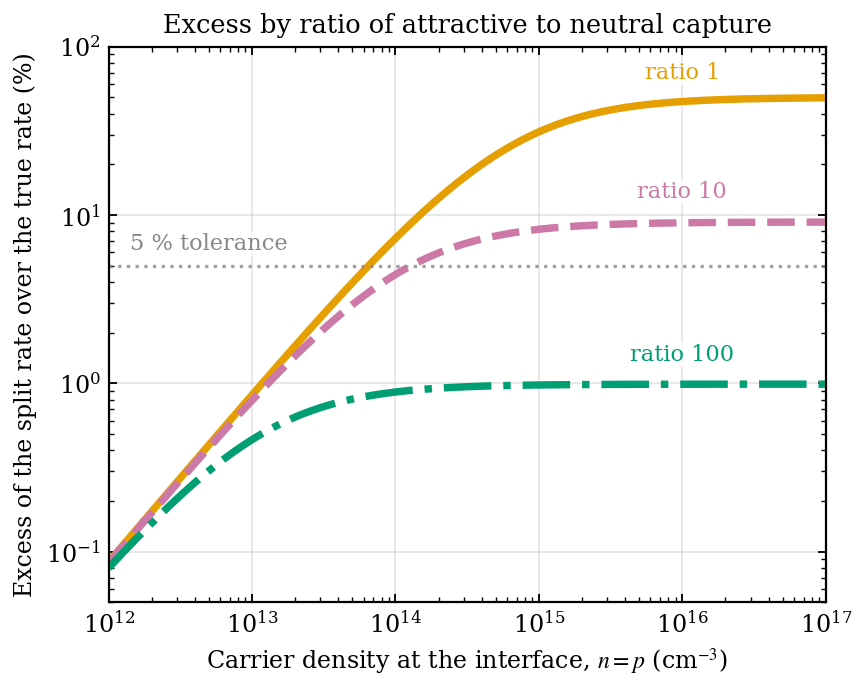

Each defect at this model silicon/oxide interface can be positive, neutral or negative, so it has two energy levels. The simple formula gives each level its own Shockley-Read-Hall recombination rate, with the full defect density, and adds them. The curves show by how much that sum exceeds the steady-state rate of a defect that can hold only one charge at a time.

Start at the dotted line, our 5 % tolerance. Follow the solid orange curve up to it, then drop to the axis: about $6\times10^{13}\ \mathrm{cm^{-3}}$. Below that density, all three curves are within tolerance.

Now do the same with the dashed pink curve. Here a charged defect captures the opposite carrier ten times faster than a neutral defect captures either carrier. Read off the new limit. Ten times the attraction has bought you only about a factor of two in density.

To see why, look at the far left, where the curves nearly merge. Carriers are scarce there, and a charged defect mostly becomes neutral again by emitting a carrier, without waiting to capture one. Attraction hardly matters. Almost every defect is neutral, and a neutral defect can use either level, so adding the two rates is nearly right.

On the far right, capture has taken over, and the curves go flat. Call the attraction ratio $K$, and measure rates in units of capture by a neutral defect. The simple formula gives $2K/(K+1)$ per defect; the true rate is $2K/(K+2)$. Divide them and subtract one:

$$\text{excess}=\frac{K+2}{K+1}-1=\frac{1}{K+1}.$$

Check that against the three plateaus, starting with orange.

Then use it for a curve I haven't drawn. What ratio would keep the plateau just at the dotted line? Set $1/(K+1)=0.05$, and you get $K=19$. With stronger attraction than that, the simple formula stays within 5 % across this whole axis. The green curve is such a case: look how much room it has left.

So here is your working range, for defects that treat electrons and holes alike: neutral ones capture both equally fast, and attraction speeds up both by the same ratio. If you don't know that ratio, but trust that attraction doesn't slow capture down, stay below $6\times10^{13}\ \mathrm{cm^{-3}}$. If you know it's above 19, use the simple formula at any density shown.

Three more conditions come with that range: equal electron and hole densities, 300 K, and no direct jumps between positive and negative. The density limit also belongs to these two levels, 0.30 and 0.85 eV above the valence band in a gap of 1.12 eV. Move them deeper into the gap and emission weakens, so the rising parts shift left. The plateaus stay where they are.